# Poisson ratio from a circle

Two identical rigid lattices, one stretched uniaxially and twisted relative to the other. For every direction in the deformed layer I've plotted, to first order, how much a line stretches and how far it turns. Half a revolution of the line traces one full circle. The Poisson ratio $\nu$ went into the calculation but isn't written on the plot. Can I get it back?

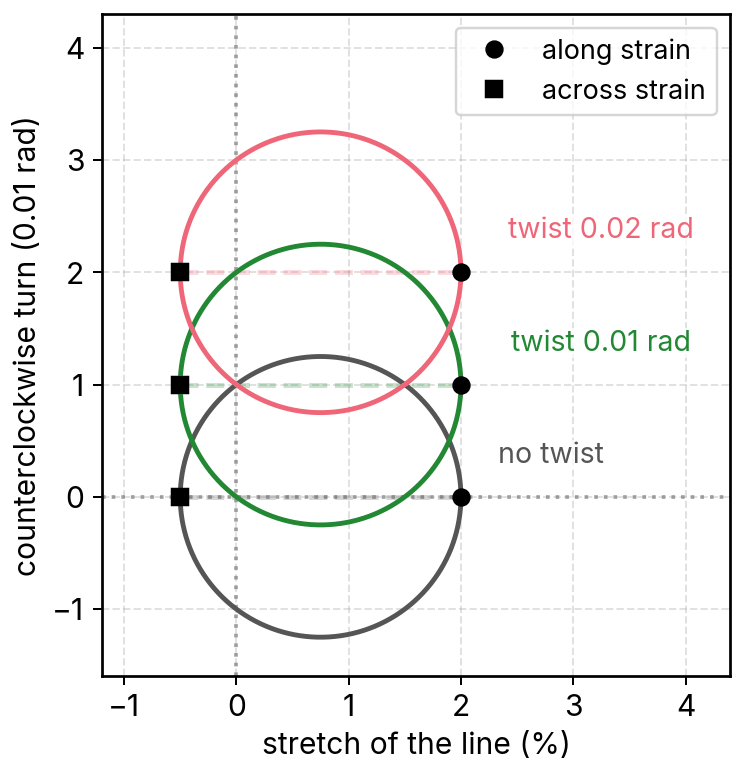

Twist only lifts the circle; its size and sideways position stay put. And one of the three runs exactly through the crossing of the dotted lines. So at that twist some line is neither stretched nor turned: the layers stay in register all along it, and the moiré has collapsed into parallel stripes.

## Getting $\nu$ out

My guess is that the strain alone already turns an unstretched line, and that this twist turns it back. If so, the twist should be fixed by the circle's geometry.

Take the untwisted grey circle. The vertical dotted line cuts its horizontal diameter into two pieces: $e$, the stretch along the strain axis, and $\nu e$, the contraction across it. By the intersecting-chords theorem, the half-chord $h$ on the dotted line obeys

$$h^2 = e\cdot\nu e .$$

Lifting the circle by $h$ brings its lower crossing to the origin, so the collapse twist is $\theta_c = e\sqrt{\nu}$. The round markers give $e = 0.02$, and the label of the circle through the origin gives $\theta_c$:

$$\nu = \left(\frac{\theta_c}{e}\right)^2 = \left(\frac{0.01}{0.02}\right)^2 = 0.25,$$

good to about 0.02 by eye. I haven't used the square markers yet. They should sit at a stretch of $-0.25\times 2\% = -0.5\%$, and they do.

## The other two circles

The crossings with the vertical dotted line lie at $\theta \pm e\sqrt{\nu}$. Their product, $\theta^2-\nu e^2$, is the determinant of the relative deformation, and its size is the atomic cell area divided by the moiré cell area. So I can read off a moiré cell by multiplying two heights.

- **Salmon:** the product is $3\times10^{-4}$, so one moiré cell covers about 3300 atomic cells. Twist alone would give $1/0.02^2 = 2500$.
- **Grey:** the product is $-1\times10^{-4}$, which makes 10 000 atomic cells with no twist at all.

The sign change matters. Between grey and salmon the origin passes from inside the circle to outside, so the cell doesn't simply shrink to a third as the twist grows. It first expands without limit, then comes back from infinity.

That also gives a way to find $\nu$ away from the collapse: with $e$, $\theta$ and the moiré cell area known, and the side of the collapse settled, the product of the crossings fixes it.